# Morse oscillator: dipole matrix elements and overtone falloff

## Problem

A particle of reduced mass $\mu$ moves on the line $-\infty<r<\infty$ in the Morse potential

$$V(r)=D\left(e^{-2a(r-r_0)}-2e^{-a(r-r_0)}\right),\qquad D>0,\ a>0 .$$

The zero of energy is the dissociation limit, and the minimum is $V(r_0)=-D$. Define

$$\lambda=\frac{\sqrt{2\mu D}}{a\hbar},\qquad \lambda>\tfrac12 .$$

(a) Find the bound states with $E<0$.

(b) Normalise them.

(c) For bound states $m>n$, reduce $\langle m|r|n\rangle$ to a matrix element of $e^{-a(r-r_0)}$.

(d) Evaluate $\langle m|r|n\rangle$ in closed form.

(e) Show that $|\langle m|r|0\rangle|^2$ falls strictly with $m\ge1$ over the bound states, and find its leading form for large $\lambda$ at fixed $m$.

(f) Apply the result to a model Si–H stretch on hydrogen-terminated Si(100).

**Convention.** The generalised Laguerre polynomials are defined by the Rodrigues formula

$$L_n^{(\alpha)}(z)=\frac{z^{-\alpha}e^{z}}{n!}\frac{d^n}{dz^n}\left(z^{n+\alpha}e^{-z}\right).$$

Their leading term is $(-1)^n z^n/n!$, and $L_n^{(\alpha)}(0)=\Gamma(n+\alpha+1)/[n!\,\Gamma(\alpha+1)]$.

## Solution

### (a) Bound states

Put $x=r-r_0$, $z=2\lambda e^{-ax}$ and $t=\ln z$. Then $d/dx=-a\,d/dt$, and $d/dt=z\,d/dz$. Write the energy as

$$E=-\frac{\hbar^2a^2}{2\mu}s^2,\qquad s>0 .$$

Since $2\mu D/(\hbar^2a^2)=\lambda^2$ and $e^{-ax}=z/(2\lambda)$, the Schrödinger equation becomes

$$\frac{d^2\psi}{dt^2}=\left(\frac{z^2}{4}-\lambda z+s^2\right)\psi. \tag{1}$$

Insert $\psi=z^{s}e^{-z/2}f(z)$. On $f$, the operator $z\,d/dz$ acts as $z\,d/dz+s-z/2$. Applying it twice gives

$$z^2f''+zf'+(2s-z)zf'+\left(s^2-sz+\frac{z^2}{4}-\frac z2\right)f=\left(\frac{z^2}{4}-\lambda z+s^2\right)f .$$

Cancel the common terms and divide by $z$:

$$zf''+(2s+1-z)f'+\left(\lambda-s-\tfrac12\right)f=0 .$$

As $z\to0$, the solutions of (1) behave as $z^{s}$ and $z^{-s}$. Square integrability at $x\to+\infty$ selects $z^s$, so $f$ is proportional to the Kummer function ${}_1F_1(-\nu;2s+1;z)$ with $\nu=\lambda-s-\frac12$. Unless $\nu$ is a non-negative integer, this function grows as $e^{z}z^{-\nu-2s-1}$ for $z\to\infty$. Then $\psi$ grows as $e^{z/2}$ times a power and is not square integrable. Hence $\nu=n$, and

$$s_n=\lambda-n-\tfrac12>0,\qquad \psi_n=N_n z^{s_n}e^{-z/2}L_n^{(2s_n)}(z),\qquad n=0,1,\dots<\lambda-\tfrac12 . \tag{2}$$

Choose $N_n>0$. This fixes the phases of the states.

### (b) Two integrals and the normalisation

**First integral.** Let $P$ be a polynomial of degree at most $m$, and let $c$ be its coefficient of $z^m$. For $\alpha>0$, insert the Rodrigues formula and integrate by parts $m$ times:

$$\int_0^\infty z^\alpha e^{-z}L_m^{(\alpha)}P\,dz=\frac{(-1)^m}{m!}\int_0^\infty P^{(m)}z^{m+\alpha}e^{-z}\,dz=(-1)^m c\,\Gamma(m+\alpha+1). \tag{3}$$

The boundary terms contain derivatives of $z^{m+\alpha}e^{-z}$ of order below $m$. These vanish at $z=0$ and decay exponentially at infinity. The last step uses $P^{(m)}=m!\,c$. In particular, the integral is zero if the degree of $P$ is below $m$.

**Second integral.** The same procedure with $z^{-1}$ in place of $P$ gives

$$\int_0^\infty z^{\alpha-1}e^{-z}L_n^{(\alpha)}\,dz=\frac{(-1)^n}{n!}\int_0^\infty\frac{(-1)^n n!}{z^{n+1}}\,z^{n+\alpha}e^{-z}\,dz=\Gamma(\alpha). \tag{4}$$

Here the boundary terms at $z=0$ vanish as $z^\alpha$.

**Norm.** Write $L_n^{(\alpha)}(z)=L_n^{(\alpha)}(0)+z\,q(z)$, where $q$ has degree $n-1$, or is zero for $n=0$. By (3), the part with $q$ drops out of the next integral. By (4),

$$\int_0^\infty z^{\alpha-1}e^{-z}\left[L_n^{(\alpha)}\right]^2dz=L_n^{(\alpha)}(0)\,\Gamma(\alpha)=\frac{\Gamma(n+\alpha+1)}{n!\,\alpha}.$$

The integration measure is

$$\int_{-\infty}^{\infty}dx=\frac1a\int_{-\infty}^{\infty}dt=\frac1a\int_0^\infty\frac{dz}{z}.$$

With $\alpha=2s_n=2\lambda-2n-1$, the condition $\int\psi_n^2\,dx=1$ gives

$$N_n^2=\frac{a\,n!\,(2\lambda-2n-1)}{\Gamma(2\lambda-n)}. \tag{5}$$

### (c) Reduction of the dipole element

Let $m>n$ and let a prime on $\psi$ denote $d/dt$. Multiply equation (1) for $\psi_n$ by $\psi_m$, and subtract the same expression with the states exchanged:

$$\frac{d}{dt}\left(\psi_m\psi_n'-\psi_m'\psi_n\right)=\Delta_{mn}\,\psi_m\psi_n, \tag{6}$$

$$\Delta_{mn}=s_n^2-s_m^2=(s_n-s_m)(s_n+s_m)=(m-n)(2\lambda-m-n-1)>0 .$$

The functions decay as $e^{st}$ for $t\to-\infty$ and as $e^{-z/2}$ times a power of $z$ for $t\to+\infty$. All boundary terms therefore vanish, also after multiplication by $t$. Integrating (6) gives $\int\psi_m\psi_n\,dt=0$, the orthogonality of the two states.

Now multiply (6) by $t$ and integrate by parts twice, once on each side of the second equality:

$$\Delta_{mn}\int t\,\psi_m\psi_n\,dt=-\int\left(\psi_m\psi_n'-\psi_m'\psi_n\right)dt=-2\int\psi_m\psi_n'\,dt. \tag{7}$$

The derivative follows from (2):

$$\psi_n'=-\frac z2\psi_n+N_nz^{s_n}e^{-z/2}\left[s_nL_n^{(2s_n)}+z\frac{dL_n^{(2s_n)}}{dz}\right].$$

Consider the contribution of the bracket to $\int\psi_m\psi_n'\,dt$. Since $s_n-s_m=m-n$, it equals

$$N_mN_n\int_0^\infty z^{2s_m}e^{-z}L_m^{(2s_m)}\;z^{m-n-1}\left[s_nL_n^{(2s_n)}+z\frac{dL_n^{(2s_n)}}{dz}\right]dz .$$

The factor after $L_m^{(2s_m)}$ is a polynomial, because $m-n-1\ge0$, and its degree is at most $m-1$. By (3) the contribution is zero. Thus

$$\int\psi_m\psi_n'\,dt=-\frac12\int z\,\psi_m\psi_n\,dt,\qquad \Delta_{mn}\int t\,\psi_m\psi_n\,dt=\int z\,\psi_m\psi_n\,dt. \tag{8}$$

The coordinate is $r=r_0+(\ln 2\lambda-t)/a$. Its constant part drops out by orthogonality, so

$$\langle m|r|n\rangle=-\frac{1}{a^2}\int t\,\psi_m\psi_n\,dt=-\frac{1}{a^2\Delta_{mn}}\int z\,\psi_m\psi_n\,dt=-\frac{2\lambda}{a\,\Delta_{mn}}\langle m|e^{-a(r-r_0)}|n\rangle. \tag{9}$$

### (d) Closed form

The remaining integral is

$$\int z\,\psi_m\psi_n\,dt=N_mN_n\int_0^\infty z^{2s_m}e^{-z}L_m^{(2s_m)}\left[z^{m-n}L_n^{(2s_n)}\right]dz .$$

The bracket is a polynomial of degree $m$ with leading coefficient $(-1)^n/n!$. Formula (3), with $\alpha=2s_m$ and $m+\alpha+1=2\lambda-m$, gives

$$\int z\,\psi_m\psi_n\,dt=(-1)^{m+n}N_mN_n\frac{\Gamma(2\lambda-m)}{n!}.$$

Insert (5):

$$\int z\,\psi_m\psi_n\,dt=(-1)^{m+n}a\left[\frac{(2\lambda-2n-1)(2\lambda-2m-1)\,m!\,\Gamma(2\lambda-m)}{n!\,\Gamma(2\lambda-n)}\right]^{1/2}.$$

With (9), the result for bound states $m>n$ is

$$\boxed{\langle m|r|n\rangle=\frac{(-1)^{m-n+1}}{a(m-n)(2\lambda-m-n-1)}\left[\frac{(2\lambda-2n-1)(2\lambda-2m-1)\,m!\,\Gamma(2\lambda-m)}{n!\,\Gamma(2\lambda-n)}\right]^{1/2}} \tag{10}$$

The sign belongs to the phases chosen in (a). The modulus does not depend on them.

### (e) Overtone falloff

Let $w_m=a^2|\langle m|r|0\rangle|^2$. Repeated use of $\Gamma(y+1)=y\,\Gamma(y)$ gives $\Gamma(2\lambda)/\Gamma(2\lambda-m)=\prod_{j=1}^m(2\lambda-j)$. Hence

$$w_m=\frac{m!}{m^2}\,\frac{(2\lambda-1)(2\lambda-2m-1)}{(2\lambda-m-1)^2\prod_{j=1}^{m}(2\lambda-j)}. \tag{11}$$

**Strict decrease.** If state $m+1$ is bound, then $2\lambda>2m+3$. Division of successive terms gives

$$\frac{w_{m+1}}{w_m}=\frac{m^2}{m+1}\,\frac{2\lambda-2m-3}{2\lambda-2m-1}\,\frac{2\lambda-m-1}{(2\lambda-m-2)^2}. \tag{12}$$

The second factor is below 1. In the third, put $y=2\lambda-m-2>m+1$. It becomes $(y+1)/y^2=1/y+1/y^2$, which decreases with $y$ and is therefore below $(m+2)/(m+1)^2$. Consequently

$$\frac{w_{m+1}}{w_m}<\frac{m^2(m+2)}{(m+1)^3}=\frac{m^3+2m^2}{m^3+3m^2+3m+1}<1 .$$

The squared element falls at every step from the fundamental to the last bound overtone.

**Large $\lambda$.** Take the factor $2\lambda$ out of each bracket in (11). At fixed $m$,

$$w_m=\frac{m!}{m^2(2\lambda)^m}\;\frac{\left(1-\frac{1}{2\lambda}\right)\left(1-\frac{2m+1}{2\lambda}\right)}{\left(1-\frac{m+1}{2\lambda}\right)^2\prod_{j=1}^m\left(1-\frac{j}{2\lambda}\right)} .$$

The second fraction tends to 1. The coefficient of $1/(2\lambda)$ in its expansion is $-1-(2m+1)+2(m+1)+\frac{m(m+1)}2=\frac{m(m+1)}2$. Therefore

$$\boxed{a^2|\langle m|r|0\rangle|^2=\frac{m!}{m^2(2\lambda)^m}\left[1+\frac{m(m+1)}{4\lambda}+O(\lambda^{-2})\right]} \tag{13}$$

At leading order, each further overtone costs a factor $w_{m+1}/w_m\simeq m^2/[2(m+1)\lambda]$.

**Check for $m=1$.** The curvature $V''(r_0)=2Da^2$ defines the harmonic frequency $\omega=a\sqrt{2D/\mu}$. The leading term of (13) gives $|\langle1|r|0\rangle|^2\simeq1/(2\lambda a^2)=\hbar/(2\mu\omega)$, the squared element of the harmonic oscillator.

### (f) Model Si–H stretch on hydrogen-terminated Si(100)

Treat one surface Si–H bond as an isolated Morse oscillator along its axis. Its reduced mass is that of one hydrogen atom (1.008 amu) and one silicon atom (28.085 amu):

$$\mu=\frac{m_{\rm H}m_{\rm Si}}{m_{\rm H}+m_{\rm Si}} .$$

This gives 0.9731 amu. The well depth $D$ = 3.5 eV and the range parameter $a$ = 1.5 Å⁻¹ are assumed, so all results below belong to this model. They give $\lambda$ = 26.91.

From (a), the transition wavenumber is

$$\tilde\nu_m=\frac{E_m-E_0}{hc}=\frac{\hbar^2a^2}{2\mu hc}\,m(2\lambda-m-1).$$

Let $X_m=\sqrt{w_m}/a$ be the modulus of $\langle m|r|0\rangle$. The table compares $w_m$ from (11) with the leading form $m!/[m^2(2\lambda)^m]$.

| $m$ | $\tilde\nu_m$ (cm⁻¹) | $X_m$ (Å) | $w_m$, closed form | $w_m$, leading form |
|---|---|---|---|---|
| 1 | 2020 | 0.0917 | 0.0189 | 0.0186 |
| 2 | 3962 | 0.00900 | 1.82 × 10⁻⁴ | 1.73 × 10⁻⁴ |
| 3 | 5826 | 0.00146 | 4.77 × 10⁻⁶ | 4.28 × 10⁻⁶ |
| 4 | 7612 | 3.09 × 10⁻⁴ | 2.15 × 10⁻⁷ | 1.79 × 10⁻⁷ |

Assume further that the bond dipole is linear in $r$, $d(r)=d_0+q(r-r_0)$, with constant $d_0$ and $q$. By orthogonality, $d_0$ does not contribute to a transition, and the squared transition dipole is $q^2X_m^2$. Its ratio to the fundamental is then $w_m/w_1$, whatever the value of $q\neq0$:

- first overtone: $w_2/w_1$ = 0.00964;
- second overtone: $w_3/w_1$ = 2.52 × 10⁻⁴;
- third overtone: $w_4/w_1$ = 1.14 × 10⁻⁵.

For $m=4$ the closed form is 1.20 times the leading form, while the bracket in (13), cut after its first correction, gives 1.19.

The closed form falls at every step but ends far above the leading form, although the two nearly coincide at small $m$. The plot shows $w_m$ from (11) as points for all bound overtones and the fundamental, up to $m$ = 26, with $\lambda$ fixed at 26.91. The leading form $m!/[m^2(2\lambda)^m]$ is drawn as a continuous line to guide the eye; only integer $m$ correspond to states.

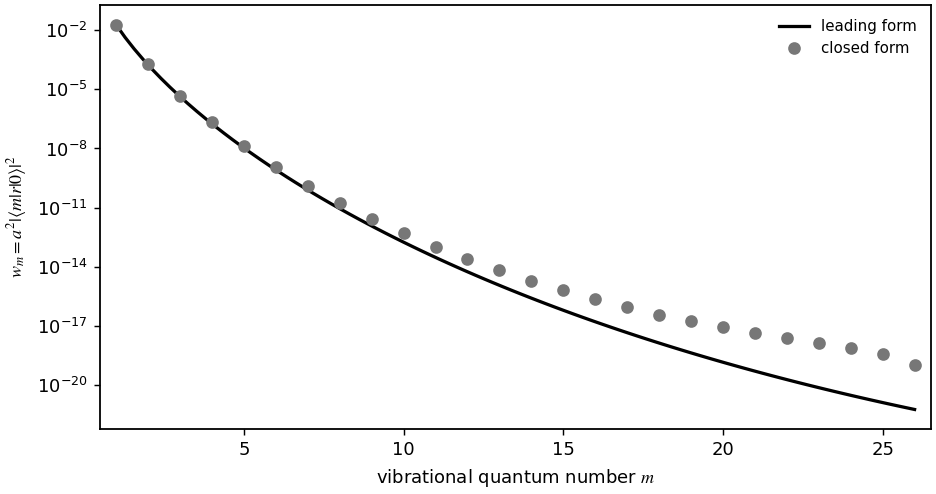

